\section{Dose noise of a pulsed source behind a trapezoidal slit}
\label{app:dose-noise}

\subsection{Problem}

A model scanner exposes a resist-coated silicon wafer with a pulsed source. All lengths, speeds and fluences are taken at wafer level. The stage runs at its maximum scan speed $v = 750\,\mathrm{mm/s}$ and the source fires at the repetition rate $f = 6000\,\mathrm{s^{-1}}$. Along the scan direction the slit has a trapezoidal intensity profile with full width at half maximum $w = 5\,\mathrm{mm}$. Each of its two linear ramps has the length $b = 1\,\mathrm{mm}$.

The layer needs a low dose, $D_0 = 10\,\mathrm{mJ/cm^2}$. Without attenuation, a pulse delivers an assumed mean fluence $H_0 = 0.5\,\mathrm{mJ/cm^2}$ on the flat top of the profile. The pulse energies are independent of one another and have equal means and an assumed relative standard deviation $s = 5\,\%$. The relative standard deviation of the dose at a wafer point, called the dose spread $\rho$ below, may not exceed $\rho_{\max} = 0.5\,\%$.

\begin{enumerate}
\item[(a)] Find the attenuator transmission that gives the dose $D_0$ at full speed and full repetition rate.
\item[(b)] Derive the dose spread and evaluate it for this exposure. Determine how far it depends on the position of the wafer point relative to the pulse pattern.
\item[(c)] The attenuator is removed and the repetition rate is lowered until the dose is again $D_0$. Find the new dose spread, with $s$ unchanged.
\item[(d)] With the full repetition rate and an attenuator, find the pulse-energy spread that meets the limit at full speed. Then keep the original $s$ and find a lower scan speed that meets the limit.
\end{enumerate}

\subsection{Premises and notation}

Each pulse is treated as instantaneous, so the wafer does not move while it lasts. The shape of the slit profile is the same for every pulse, and the pulse energy sets its height. The stage speed and the firing interval are constant. Between two pulses the wafer advances by the pulse pitch
\begin{equation}
p = \frac{v}{f} = \frac{750\,\mathrm{mm/s}}{6000\,\mathrm{s^{-1}}} = 0.125\,\mathrm{mm}.
\label{eq:pitch}
\end{equation}

Let $y$ be the distance that a wafer point has travelled from the outer foot of the first ramp. The profile, normalised to 1 on its flat top, is
\begin{equation}
g(y) =
\begin{cases}
y/b, & 0 \le y < b,\\
1, & b \le y < w,\\
1-(y-w)/b, & w \le y < w+b,\\
0, & \text{otherwise},
\end{cases}
\qquad 0<b\le w .
\label{eq:profile}
\end{equation}
It reaches one half at $y=b/2$ and at $y=w+b/2$. These points are $w$ apart, as the definition of $w$ requires.

The number of pulse pitches in the width and in a ramp are
\begin{equation}
M = \frac{w}{p} = 40, \qquad m = \frac{b}{p} = 8.
\label{eq:counts}
\end{equation}
Both are integers here, and the pulse sums below use this property. The pulses find the wafer point at $y_j=(j+\theta)p$ with integer $j$. The phase $\theta$, with $0\le\theta<1$, is fixed by where the point lies relative to the pulse pattern.

\subsection{Solution of (a): mean dose and attenuation}

Let $H$ be the mean fluence of a pulse on the flat top after attenuation. Pulse $j$ has the energy factor $1+\varepsilon_j$, where $\langle\varepsilon_j\rangle=0$ and $\langle\varepsilon_j^2\rangle=s^2$. The dose at the wafer point is
\begin{equation}
D = H\sum_j (1+\varepsilon_j)\,g(y_j).
\label{eq:dose}
\end{equation}

The first ramp receives $m$ pulses with weights $u_j=(j+\theta)/m$, where $j=0,\dots,m-1$. The flat top receives $M-m$ pulses of weight 1. Because $w$ is an integer number of pitches, the second ramp is sampled at the same phase as the first, and its weights are $1-u_j$. The weights of the two ramps therefore add in pairs to 1:
\begin{equation}
\sum_j g(y_j) = (M-m)+\sum_{j=0}^{m-1}\bigl[u_j+(1-u_j)\bigr] = M .
\label{eq:first-sum}
\end{equation}
The mean dose is thus independent of $\theta$:
\begin{equation}
\langle D\rangle = HM = \frac{Hw}{p}.
\label{eq:mean}
\end{equation}

Without attenuation it would be $H_0w/p = 20\,\mathrm{mJ/cm^2}$, which exceeds $D_0$. The required pulse fluence is
\begin{equation}
H = \frac{D_0\,p}{w}
= \frac{10\,\mathrm{mJ/cm^2}\times 0.125\,\mathrm{mm}}{5\,\mathrm{mm}}
= 0.250\,\mathrm{mJ/cm^2},
\label{eq:fluence}
\end{equation}
and the attenuator transmission is
\begin{equation}
T = \frac{H}{H_0} = 50\,\% .
\label{eq:transmission}
\end{equation}
A constant transmission multiplies the mean and the standard deviation of the pulse energy by the same factor. It leaves $s$ unchanged.

\subsection{Solution of (b): dose spread}

For independent pulses, $\langle\varepsilon_i\varepsilon_j\rangle=0$ when $i\ne j$. The variance of Eq.~\eqref{eq:dose} is then a sum of single-pulse variances,
\begin{equation}
\operatorname{Var}D = H^2s^2\sum_j g(y_j)^2 .
\label{eq:variance}
\end{equation}
Division by the mean dose gives
\begin{equation}
\rho = \frac{\sqrt{\operatorname{Var}D}}{\langle D\rangle}
= \frac{s}{M}\sqrt{\sum_j g(y_j)^2}.
\label{eq:rho-sum}
\end{equation}

The sum of squares has the same three parts as the sum of weights:
\begin{equation}
\sum_j g(y_j)^2 = M-m+\sum_{j=0}^{m-1}\bigl[u_j^2+(1-u_j)^2\bigr]
= M-2\sum_{j=0}^{m-1}u_j+2\sum_{j=0}^{m-1}u_j^2 .
\label{eq:squares-start}
\end{equation}
The two ramp sums follow from the sums of the first integers and of their squares:
\begin{align}
\sum_{j=0}^{m-1}u_j &= \frac{m-1}{2}+\theta, \label{eq:ramp-one}\\
\sum_{j=0}^{m-1}u_j^2 &= \frac{(m-1)(2m-1)}{6m}+\frac{(m-1)\theta}{m}+\frac{\theta^2}{m}. \label{eq:ramp-two}
\end{align}
Inserting them and collecting powers of $\theta$ yields
\begin{equation}
\sum_j g(y_j)^2 = M-\frac{m}{3}+\frac{6\theta^2-6\theta+1}{3m}.
\label{eq:squares}
\end{equation}

The first two terms are the integral of the squared profile divided by the pitch. The flat top contributes $w-b$ to this integral and each ramp contributes $b/3$, so that
\begin{equation}
\frac{1}{p}\int_0^{w+b} g(y)^2\,dy
= \frac{1}{p}\left(w-b+\frac{2b}{3}\right)
= \frac{w-b/3}{p} = M-\frac{m}{3}.
\label{eq:integral}
\end{equation}

The last term of Eq.~\eqref{eq:squares} carries the dependence on phase. Its numerator is largest at $\theta=0$, where it equals 1, and smallest at $\theta=1/2$, where it equals $-1/2$. Since $M\ge m$, the leading part satisfies $M-m/3\ge 2m/3$. Relative to this part, the phase term lies between $-1/(4m^2)$ and $1/(2m^2)$. It tends to zero when many pulses fall on each ramp, and the dose spread becomes
\begin{equation}
\boxed{\;\rho = \frac{s\sqrt{p\,(w-b/3)}}{w}\;}
\label{eq:result}
\end{equation}

For the exposure at full speed,
\begin{equation}
\rho = 5\,\%\times
\frac{\sqrt{0.125\,\mathrm{mm}\times 4.667\,\mathrm{mm}}}{5\,\mathrm{mm}}
= 0.764\,\% .
\label{eq:rho-number}
\end{equation}
This is above the limit of $0.5\,\%$.

Equations~\eqref{eq:rho-sum} and \eqref{eq:squares} give the spread at a definite phase:
\begin{center}
\begin{tabular}{ccc}
\hline
$\theta$ & $\sum_j g(y_j)^2$ & $\rho$ (\%)\\
\hline
$0$ & 37.375 & 0.76419\\
$1/4$ & 37.328 & 0.76371\\
$1/2$ & 37.312 & 0.76355\\
\hline
Eq.~\eqref{eq:result} & 37.333 & 0.76376\\
\hline
\end{tabular}
\end{center}
The first and third rows are the extremes over all phases. Between them the spread changes by $0.084\,\%$ of its value. Moreover,
\begin{equation}
\int_0^1(6\theta^2-6\theta+1)\,d\theta=0 ,
\label{eq:phase-average}
\end{equation}
so the variance averaged over uniformly distributed phases equals the square of Eq.~\eqref{eq:result} times $\langle D\rangle^2$, even for few pulses per ramp.

The effect of the ramps can be expressed as an effective number of equally weighted pulses, defined by $\rho=s/\sqrt{N_{\mathrm{eff}}}$:
\begin{equation}
N_{\mathrm{eff}} = \frac{w^2}{p\,(w-b/3)}
= \frac{M}{1-b/(3w)} = 42.9.
\label{eq:neff}
\end{equation}
This is larger than $M=40$. At fixed $w$ and $p$, the ramps spread the same mean dose over more pulses and lower the noise by the factor $\sqrt{1-b/(3w)}$.

The dose $D_0$ does not appear in Eq.~\eqref{eq:result}. At fixed slit, speed and repetition rate, attenuation changes the dose but not its relative spread. At fixed slit, repetition rate and $s$, on the other hand, $p$ is proportional to $v$ and $\rho$ to $\sqrt v$. Under these conditions the maximum scan speed gives the largest spread.

\subsection{Solution of (c): lower repetition rate}

With unattenuated pulses the mean dose is $H_0wf'/v$. Setting it equal to $D_0$ gives the repetition rate
\begin{equation}
f' = \frac{D_0v}{H_0w}
= \frac{10\,\mathrm{mJ/cm^2}\times 750\,\mathrm{mm/s}}{0.5\,\mathrm{mJ/cm^2}\times 5\,\mathrm{mm}}
= 3000\,\mathrm{s^{-1}} .
\label{eq:low-rate}
\end{equation}
The pitch grows to $p'=v/f'=0.250\,\mathrm{mm}$. There are now $20$ pitches in the width and $4$ in each ramp, again integers. Equation~\eqref{eq:result} gives
\begin{equation}
\rho' = \frac{s\sqrt{p'(w-b/3)}}{w} = 1.08\,\% .
\label{eq:rho-low-rate}
\end{equation}
By Eqs.~\eqref{eq:fluence}, \eqref{eq:transmission} and \eqref{eq:low-rate}, $f'/f=T$. Hence
\begin{equation}
\frac{\rho'}{\rho} = \sqrt{\frac{p'}{p}} = \frac{1}{\sqrt{T}} = 1.41.
\label{eq:ratio}
\end{equation}
Both methods deliver the same low dose at the same scan speed. Attenuation keeps all the pulses in the average, whereas the lower rate removes some of them and raises the noise.

Attenuated pulses at the full repetition rate are compared with unattenuated pulses at a lowered rate in the figure, which shows the dose spread from Eq.~\eqref{eq:result} against the scan speed. The dose is held at $D_0=10\,\mathrm{mJ/cm^2}$, with $w=5\,\mathrm{mm}$, $b=1\,\mathrm{mm}$, $s=5\,\%$, $f=6000\,\mathrm{s^{-1}}$ and $H_0=0.5\,\mathrm{mJ/cm^2}$. With attenuation the spread falls below the limit when the stage is slowed enough, whereas with unattenuated pulses it stays at $1.08\,\%$, because $f'$ is proportional to $v$ and the pitch does not change.

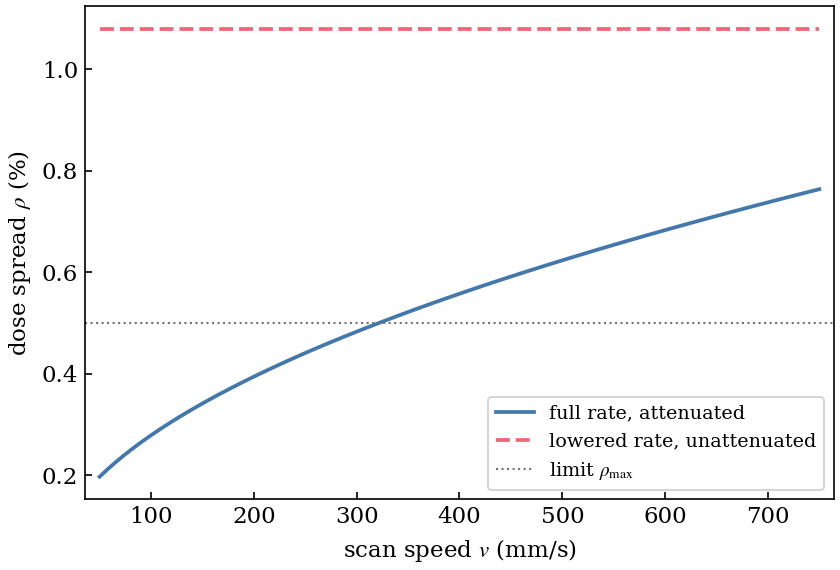

\subsection{Solution of (d): meeting the dose limit}

At full speed and full repetition rate, solving Eq.~\eqref{eq:result} for the pulse-energy spread gives
\begin{equation}
s_{\max} = \frac{\rho_{\max}\,w}{\sqrt{p\,(w-b/3)}}
= 3.27\,\% .
\label{eq:s-required}
\end{equation}
The source would have to be steadied from $s=5\,\%$ to this value.

If $s$ stays as it is, the pitch must shrink. Choose $p''=b/m''$ with integer $m''$. Since $w/b=5$ is an integer, $w/p''$ is then an integer too, and the mean dose remains independent of phase. The limit $\rho\le\rho_{\max}$ in Eq.~\eqref{eq:result} becomes
\begin{equation}
m'' \ge \frac{s^2\,b\,(w-b/3)}{\rho_{\max}^2\,w^2} = 18.7.
\label{eq:m-required}
\end{equation}
The smallest integer that satisfies this is $m''=19$, which corresponds to the scan speed
\begin{equation}
v'' = \frac{fb}{m''}
= \frac{6000\,\mathrm{s^{-1}}\times 1\,\mathrm{mm}}{19}
= 316\,\mathrm{mm/s}.
\label{eq:slow-speed}
\end{equation}
At the least favourable phase, $\theta=0$, Eqs.~\eqref{eq:rho-sum} and \eqref{eq:squares} give $\rho=0.4956\,\%$, so the limit is met at every phase. To keep the dose at $D_0$, the transmission has to be lowered to
\begin{equation}
T''=\frac{D_0p''}{H_0w}=21.1\,\% .
\label{eq:slow-transmission}
\end{equation}

\subsection{Answers}

\begin{enumerate}
\item[(a)] The attenuator transmission is $50\,\%$.
\item[(b)] The dose spread is $\rho=s\sqrt{p(w-b/3)}/w=0.764\,\%$. Over all phases it lies between $0.76355\,\%$ and $0.76419\,\%$.
\item[(c)] At the lower repetition rate the dose spread is $1.08\,\%$.
\item[(d)] The limit is met at full speed with a pulse-energy spread of $3.27\,\%$, or with the original source at a scan speed of $316\,\mathrm{mm/s}$.
\end{enumerate}
These numbers belong to the model scanner with the assumed $H_0$ and $s$.